Long-range neutrality and the MINDO/3 core repulsion

In an all-valence method with neglect of differential overlap (NDO), each atom A consists of valence electrons and a core of charge Z_A, which stands for the nucleus and the inner shells. The electrostatic energy of two atoms at a distance R has three parts: electron–electron repulsion, electron–core attraction and core–core repulsion. Each part falls as 1/R. For neutral atoms the 1/R terms cancel, and what remains depends on how the three parts are modelled.

Conventions. Charges are in units of the elementary charge e. The formulas set e²/(4πε₀) = 1, so that an energy has the dimension of an inverse length. To obtain an energy in eV, multiply an inverse length in Å⁻¹ by K = e²/(4πε₀) = 14.40 eV Å. Interaction energies are counted from infinite separation, and a positive value is a repulsion. The nuclei are fixed and the orbitals are real.

Problem 1. The electrostatic energy of an atom pair

The closed-shell Hartree–Fock energy of the valence electrons and the cores is

E = Σ P_μν H_μν + ½ Σ P_μν P_λσ [(μν|λσ) − ½(μλ|νσ)] + Σ E_core.   (1)

The first two sums run over all orbital indices and the last over all atom pairs. P is the density matrix summed over both spins, H is the one-electron Hamiltonian, and (μν|λσ) is the Coulomb energy between the orbital products φ_μφ_ν and φ_λφ_σ. Adopt these NDO premises:

(a) The basis is treated as orthonormal. The valence population P_A is the sum of P_μμ over the orbitals of A, and the net charge is Q_A = Z_A − P_A.

(b) A two-electron integral that involves more than one atom is zero unless it has the form (μμ|νν), with μ on A and ν on B. It then equals γ_AB, the same for all orbitals of the pair.

(c) Every other atom B adds an attraction −V_AB to each diagonal element H_μμ on A, and nothing to the off-diagonal elements within A. Between different atoms, H_μν is a resonance integral β_μν.

Collect the terms that belong to the pair A, B. Then set V_AB = Z_B γ_AB and V_BA = Z_A γ_AB, and find what is left of the electrostatic energy when both atoms are neutral.

Solution. The one-electron sum gives −P_A V_AB − P_B V_BA from its diagonal. It also gives 2 Σ P_μν β_μν, where from now on μ runs over A and ν over B; the factor 2 counts both orders of the indices. The Coulomb part of the two-electron sum contains the pair in both orders, which cancels the factor ½ and leaves P_A P_B γ_AB. In the exchange part, premise (b) requires λ = μ and σ = ν, and the two orders give −½ Σ P_μν² γ_AB. The pair energy is therefore

E_AB = 2 Σ P_μν β_μν − ½ γ_AB Σ P_μν² + E_es,

E_es = P_A P_B γ_AB − P_A V_AB − P_B V_BA + E_core.   (2)

The resonance and exchange terms vanish when no density-matrix element connects the two atoms. The electrostatic part E_es remains. Add and subtract Q_A Q_B γ_AB, written out as (Z_A − P_A)(Z_B − P_B)γ_AB:

E_es = Q_A Q_B γ_AB + P_A(Z_B γ_AB − V_AB) + P_B(Z_A γ_AB − V_BA) + E_core − Z_A Z_B γ_AB.   (3)

The choice V_AB = Z_B γ_AB lets an electron on A see the core of B through the same function of distance as it sees the electrons of B. Together with the corresponding choice for V_BA, it removes both brackets in (3):

E_es = Q_A Q_B γ_AB + W,   W = E_core − Z_A Z_B γ_AB.   (4)

For neutral atoms the first term is zero, and the residual W is the whole electrostatic energy. W carries the full core charges Z_A Z_B, however small the net charges are.

Problem 2. What electrostatics gives for two neutral atoms

Take two unit point charges a distance R apart. Surround each with a rigid cloud of one electron, with the 1s density ρ(r) = (ζ³/π) exp(−2ζr), where ζ > 0. Calculate the classical electrostatic energy between the two atoms without the choice V_AB = Z_B γ_AB, and find its behaviour at large and small R.

Solution. By Gauss's law, the charge inside a radius t acts as if it sat at the centre, and each shell outside contributes a constant potential. The attraction between one cloud and a unit point charge at distance t thus has the magnitude

v(t) = (1/t) ∫₀ᵗ 4πr²ρ dr + ∫ₜ^∞ 4πrρ dr = 1/t − (ζ + 1/t) exp(−2ζt).   (5)

For the repulsion J between the clouds, divide the second cloud into shells of radius r. The average of v over one shell is 1/(2rR) times the integral of t v(t) from |R − r| to R + r. An antiderivative of t v(t) is

w(t) = t + [t/2 + 3/(4ζ)] exp(−2ζt).

Summing over the shells gives

J = ∫₀^∞ 4πr²ρ(r) [w(R + r) − w(|R − r|)]/(2rR) dr.

Split the integral at r = R. Both pieces are polynomials times exponentials, and they add up to

J = 1/R − (1/R + 11ζ/8 + 3ζ²R/4 + ζ³R²/6) exp(−2ζR).   (6)

The total consists of one core–core repulsion, two attractions and one cloud–cloud repulsion:

1/R − 2v(R) + J = (1/R + 5ζ/8 − 3ζ²R/4 − ζ³R²/6) exp(−2ζR).   (7)

Every term on the right carries the exponential, so no power-law tail survives. As R → 0, v tends to ζ and J to 5ζ/8. Both are finite, and the divergence 1/R comes from the cores.

We take these two properties as requirements on the NDO model:

Long-range neutrality: the electrostatic energy of two neutral atoms decays exponentially at large R.

Short-range limit: R E_core tends to Z_A Z_B as R → 0.

Problem 3. The tail left by point-charge cores

Model the two-centre repulsion by the Ohno–Klopman formula

γ = γ_AB = (R² + a²)^(−1/2),   a = ½(1/γ_AA + 1/γ_BB),   (8)

where γ_AA > 0 is a parameter for the repulsion of two electrons on the same atom A. Check the limits of γ. Then take point-charge cores, E_core = Z_A Z_B/R, and find the sign and the long-range form of W. For numbers, use the assumed model parameters γ_HH = 13 eV and γ_CC = 11 eV, with Z_H = 1 and Z_C = 4.

Solution. At R = 0 the formula gives γ = 1/a. This is the harmonic mean of γ_AA and γ_BB, and it equals γ_AA for like atoms. At large R, γ approaches 1/R.

With point cores, (4) gives W_pc = Z_A Z_B Δ, where Δ = 1/R − γ. Write s = (R² + a²)^(1/2). Then Δ = (s − R)/(Rs), and s − R = a²/(s + R), so

Δ = a²/[R s (R + s)].   (9)

This form shows that Δ is positive and decreases steadily with R. Since s > R, it also gives the bounds

a²/(2s³) < Δ < a²/(2R³).

For R > a, the binomial series of γ = (1/R)(1 + a²/R²)^(−1/2) is

γ = 1/R − a²/(2R³) + 3a⁴/(8R⁵) − …

The 1/R term cancels in Δ, and the next term does not:

W_pc = Z_A Z_B [a²/(2R³) − 3a⁴/(8R⁵) + …].   (10)

Two neutral atoms therefore repel each other with the leading term Z_A Z_B a²/(2R³). Point cores meet the short-range limit and violate long-range neutrality.

The tail arises from combining point cores with formula (8). If the integral J of (6) served as γ, the residual 1/R − J would decay exponentially. The function (8) approaches 1/R as a power of R, and it enters the electron–electron and electron–core terms while the core–core term keeps the bare 1/R.

With energies in eV, the length in (8) is a = (K/2)(1/γ_AA + 1/γ_BB). The model values are a_HH = 1.108 Å, a_CH = 1.208 Å and a_CC = 1.309 Å. Two neutral model hydrogen atoms at R = 2.5 Å repel with 0.494 eV, where the leading term of (10) gives 0.565 eV. At R = 10 Å the two values are 8.75 meV and 8.83 meV.

Problem 4. The tail in an extended sample

Place a neutral atom at the centre of a sphere of radius L. Fill the region between the radii R₀ and L with like neutral atoms at a uniform number density n. Assign half of each pair energy W_pc to the central atom. Does its energy u(L) approach a bulk value as L grows?

Solution. A shell of thickness dR holds 4πnR² dR atoms. With core charge Z,

u(L) = 2πnZ² ∫ R²Δ dR = 2πnZ² [G(L) − G(R₀)],

where the integral runs from R₀ to L and

G(R) = ½ [R² − Rs + a² ln((R + s)/a)].

Differentiation confirms that dG/dR = R − R²/s = R²Δ. At large R, the difference R² − Rs tends to −a²/2 and (R + s)/a approaches 2R/a. Hence G(R) approaches (a²/2)[ln(2R/a) − ½], and

u(L) = πnZ²a² ln(L/a) + constant + terms that vanish as L → ∞.   (11)

There is no bulk value. The number of atoms in a shell grows as R² and the pair energy falls as R⁻³, so their product falls as 1/R and its integral diverges logarithmically.

At large L, each tenfold increase of the radius adds πnZ²a² ln 10. For model hydrogen atoms at an assumed density of 10²² cm⁻³, this is 1.28 eV per atom for every factor of ten. With point cores, the energy of an atom deep inside a neutral sample depends on the size of the sample.

Problem 5. A core repulsion that meets both requirements

Keep V_AB = Z_B γ and formula (8), and change the core term to

E_core = Z_A Z_B [γ + (1/R − γ) f(R)].   (12)

(a) Find the conditions that the two requirements of Problem 2 place on f.

(b) Take f = exp(−αR), where α > 0 is a parameter of the pair of elements. This is the core repulsion of MINDO/3 (modified intermediate neglect of differential overlap, version 3) in the form used here for all pairs. Find its behaviour at large and small R.

(c) Repeat Problem 4 with this core term.

(d) Decide whether the change of core term alters the self-consistent density matrix at fixed nuclei.

Solution. (a) Because Δ > 0, equation (12) can be solved for f at every R > 0. Any core repulsion can thus be written in this way. Inserting (12) into (4) gives

W = Z_A Z_B Δ f(R).   (13)

Δ falls as a power of R, so W decays exponentially if and only if f does. For the other end, multiply (12) by R:

R E_core = Z_A Z_B [Rγ + (1 − Rγ) f].

Since Rγ → 0 as R → 0, the short-range limit holds if and only if f → 1 there.

No constant f satisfies both conditions. The choice f = 1 restores the point cores and their tail. The choice f = 0 makes W vanish at every distance, but it leaves the finite core repulsion Z_A Z_B/a when the two nuclei coincide.

(b) The function exp(−αR) equals 1 at R = 0 and decays exponentially, so it satisfies both conditions. From (10) and (13), the residual at large R is

W_M = Z_A Z_B [a²/(2R³)] exp(−αR) [1 − 3a²/(4R²) + …].   (14)

The upper bound on Δ shows that W_M is below Z_A Z_B a² exp(−αR)/(2R³) at every R.

For small R, rearrange (12) as

E_core = Z_A Z_B [1/R − Δ(1 − f)].

Here Δ = 1/R − 1/a + O(R²) and 1 − f = αR − α²R²/2 + O(R³), where O(Rᵏ) denotes terms of order Rᵏ. Their product is α − (α²/2 + α/a)R + O(R²). Therefore

E_core = Z_A Z_B [1/R − α + (α²/2 + α/a)R + O(R²)].   (15)

The Coulomb singularity keeps its full strength. It is accompanied by the finite shift −Z_A Z_B α, which drops out of R E_core as R → 0.

W_M is a product of positive decreasing functions, so it is repulsive at every distance. The classical energy (7) turns negative at large R. The two share an exponential decay and a 1/R singularity, but W_M is a model repulsion distinct from that classical energy.

Take the assumed value α = 1.5 Å⁻¹ for all pairs. The repulsion of two neutral model hydrogen atoms at 2.5 Å is then 11.6 meV, which is the point-core value multiplied by f = 0.0235.

(c) The upper bound on Δ gives R²Δf < a² exp(−αR)/(2R). Replacing 1/R by its largest value 1/R₀ and integrating to infinity yields

u(∞) < πnZ²a² exp(−αR₀)/(αR₀).

As u(L) increases with L and is bounded, it converges. For the hydrogen model of Problem 4, with an assumed inner radius R₀ = 2.5 Å, numerical integration gives u(∞) = 2.58 meV, below the bound of 3.48 meV.

(d) E_core depends on the nuclear positions and does not contain P. At fixed nuclei it adds a constant to (1), so the density matrix that minimises the energy is unchanged, and so are the net charges. The change affects the total energy and the forces on the nuclei.

Problem 6. From atoms to molecules

Two rigid, neutral, closed-shell molecules approach each other. Freeze their density matrices at the values of the isolated molecules, and set all elements of P between the molecules to zero. Find the interaction energy. Then find its leading behaviour when the distance D between the molecular centres is large, for molecules whose net atomic charges have no dipole moment.

Solution. All terms of (1) within one molecule keep their isolated values and cancel in the interaction energy. For a pair with A in molecule 1 and B in molecule 2, the resonance and exchange terms of (2) vanish because P_μν = 0. Summing (4) over these pairs gives

E_int = E_Q + U,   E_Q = Σ Q_A Q_B γ_AB,   U = Σ W.   (16)

Write U_pc for the sum with point cores and U_M for the sum with the MINDO/3 core. By Problem 5(d), E_Q is the same in both cases. The frozen matrix is an admissible closed-shell density matrix of the combined system. If the isolated densities are self-consistent, the variational principle therefore makes E_int an upper bound on the interaction energy obtained by minimising (1).

At large D, every pair distance is D plus a bounded amount. Equation (10) then gives

U_pc = C₃/D³ + O(D⁻⁴),   C₃ = ½ Σ Z_A Z_B a_AB².   (17)

All terms of C₃ are positive, so neither the neutrality nor the symmetry of the molecules can cancel them. By (14), each term of U_M decays exponentially, and so does their finite sum.

For E_Q, insert γ_AB = 1/R − a_AB²/(2R³) + O(R⁻⁵). The 1/R part is the energy of two neutral sets of point charges. Its multipole expansion begins with the dipole–dipole term of order D⁻³, which is zero here by premise.

For the second part, write a_AB = ℓ_A + ℓ_B with ℓ_A = 1/(2γ_AA). Then

Σ Q_A Q_B a_AB² = Σ Q_A Q_B (ℓ_A² + 2ℓ_A ℓ_B + ℓ_B²).

The term in ℓ_A² contains the total charge of molecule 2 as a factor and vanishes. The term in ℓ_B² vanishes in the same way. The cross term equals 2S₁S₂, where S = Σ Q_A ℓ_A is summed over one molecule. Thus

E_Q = −S₁S₂/D³ + O(D⁻⁴).   (18)

The MINDO/3 core removes the tail (17), which is built from the core charges. It leaves the tail (18), which is built from the net charges and vanishes when all atoms of a molecule have the same γ_AA.

Problem 7. The H···H contact of two methane molecules

Model the process gas methane as a regular tetrahedron with an assumed C–H length b = 1.1 Å. Assume a net charge q = 0.05 on each hydrogen and −4q on the carbon. Keep the assumed values of γ_HH, γ_CC and α.

Put two molecules on a common axis in the arrangement C–H···H–C, with a distance d between the two facing hydrogens. Turn the second molecule so that its three rear hydrogens are staggered with respect to those of the first. Under the premises of Problem 6, evaluate U_pc, U_M and E_Q at d = 2.5 Å.

Solution. Call the facing hydrogens H* and the rear hydrogens H′. The carbon atoms are D = d + 2b apart. The cosine of the tetrahedral angle is −1/3, so each H′ lies b/3 behind its carbon along the axis, at a distance p = (2√2/3)b from the axis.

In the staggered arrangement, a rear hydrogen of one molecule differs in azimuth by π/3 from two rear hydrogens of the other, and by π from the third. The corresponding offsets perpendicular to the axis are p and 2p. The 25 atom pairs fall into seven classes. The weight of a class is its number of pairs times Z_A Z_B.

Class | Atoms | Pairs | Weight | Distance R
1 | H*–H* | 1 | 1 | d
2 | C–H* | 2 | 8 | d + b
3 | C–C | 1 | 16 | d + 2b
4 | H*–H′ | 6 | 6 | [(d + 4b/3)² + p²]^(1/2)
5 | C–H′ | 6 | 24 | [(d + 7b/3)² + p²]^(1/2)
6 | H′–H′ | 6 | 6 | [(d + 8b/3)² + p²]^(1/2)
7 | H′–H′ | 3 | 3 | [(d + 8b/3)² + 4p²]^(1/2)

The weights add up to 64, the product of the total core charges, 8 for each molecule. A class contributes its weight times KΔ to U_pc, with a_HH, a_CH or a_CC as its atoms require. Its contribution to U_M is that amount times exp(−αR).

Class | R (Å) | Point cores (eV) | MINDO/3 core (meV)
1 | 2.50 | 0.494 | 11.6
2 | 3.60 | 1.66 | 7.51
3 | 4.70 | 1.80 | 1.56
4 | 4.10 | 0.729 | 1.56
5 | 5.17 | 1.75 | 0.749
6 | 5.53 | 0.304 | 0.0758
7 | 5.82 | 0.131 | 0.0213

The sums are U_pc = 6.87 eV and U_M = 23.1 meV, a ratio of 298.

The distribution over the pairs changes as well. With point cores, the facing hydrogens supply 7.2 percent of the repulsion, less than a tenth; the rest comes from the more distant pairs with their larger total weight. With the MINDO/3 core, the facing hydrogens supply 50 percent, about half. The exponential factor concentrates the repulsion at the contact.

For the charge term, note that Q_H = qZ_H and Q_C = −qZ_C. The same weights therefore apply, multiplied by q² and with a minus sign for the carbon–hydrogen classes. With γ₁ to γ₇ the values of (8) for the seven classes,

E_Q = q²(γ₁ − 8γ₂ + 16γ₃ + 6γ₄ − 24γ₅ + 6γ₆ + 3γ₇).

The coefficients add up to zero, as the neutrality of the molecules requires. The value is E_Q = 0.0937 meV, less than a hundredth of U_M in magnitude. The frozen-density interaction energy of the model is thus 6.87 eV with point cores and 23.2 meV with the MINDO/3 core.

Problem 8. The range of the methane–methane repulsion

For the model of Problem 7, find the coefficients of the tails (17) and (18), and follow the three energies as the contact opens. At what contact distance does each core model give a residual repulsion U equal to the thermal energy k_B T at T = 300 K, with k_B the Boltzmann constant?

Solution. The carbon–carbon pair has weight 16, the carbon–hydrogen pairs together 32, and the hydrogen–hydrogen pairs together 16. Equation (17) gives

C₃ = 8(a_CC² + 2a_CH² + a_HH²),

so that KC₃ = 675 eV Å³.

The four bond vectors of a regular tetrahedron add up to zero. The net charges therefore have no dipole moment, and (18) applies, with

S₁ = S₂ = S = 4q(ℓ_H − ℓ_C) = 2q(a_HH − a_CC).

The charge term has the attractive tail −S²/D³, with KS² = 0.00584 eV Å³. The ratio of the two coefficients is S²/C₃ = 8.7 × 10⁻⁶.

The full sums over the seven classes give:

d (Å) | U_pc (meV) | U_M (meV) | E_Q (meV)
2.0 | 9880 | 80.6 | 0.16
3.0 | 5000 | 7.15 | 0.052
5.0 | 1830 | 0.103 | 0.0017
10 | 373 | 9.45 × 10⁻⁶ | −0.0022
20 | 61.7 | 4.28 × 10⁻¹³ | −4.9 × 10⁻⁴

In the last row, U_M has fallen below the magnitude of E_Q, which is negative there. With the MINDO/3 core, the far interaction of the model is governed by the net charges. For q = 0 the charge term vanishes, and the whole frozen-density interaction decays exponentially.

Every pair distance grows with d, and every W decreases with distance. Both U_pc and U_M thus fall steadily from infinity to zero, and each equals k_B T = 25.9 meV at a single distance.

The energies U_pc, U_M and |E_Q| of the methane pair are plotted on a logarithmic scale against d, for α = 1.5 Å⁻¹ and q = 0.05, with k_B T at 300 K marked. U_pc stays far above k_B T over the whole range shown, whereas U_M falls almost exponentially, passing k_B T at a short contact and then dropping below |E_Q|. The dip in |E_Q| marks the change of the charge term from repulsion to attraction.

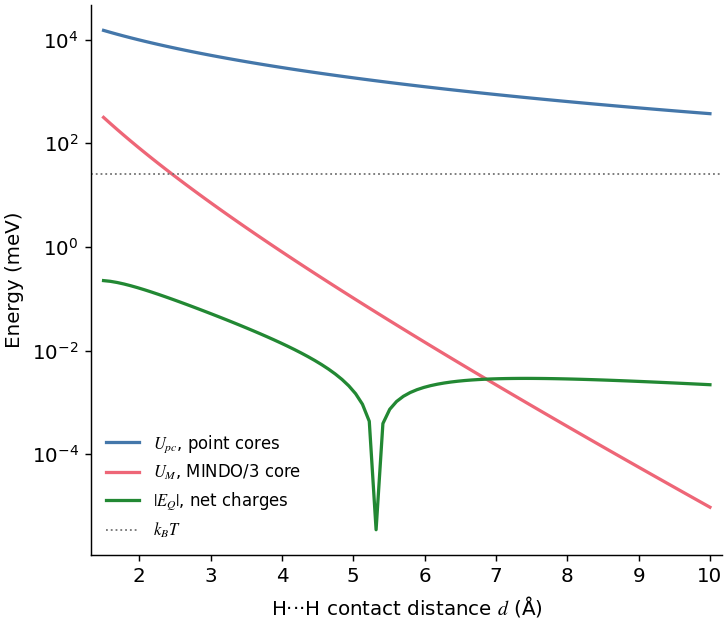

For point cores, solving U_pc = k_B T numerically gives d = 27.5 Å, or D = 29.7 Å. The tail (17) alone gives D = (KC₃/(k_B T))^(1/3) = 29.7 Å, which agrees within one percent. For the MINDO/3 core, solving U_M = k_B T gives d = 2.45 Å.

In this model, point-charge cores keep two neutral methane molecules repelling with more than the thermal energy out to a gap of 27.5 Å between the facing hydrogens. The core term Z_A Z_B[γ + (1/R − γ) exp(−αR)] shortens that gap to 2.45 Å and keeps the limit Z_A Z_B/R when two nuclei approach each other.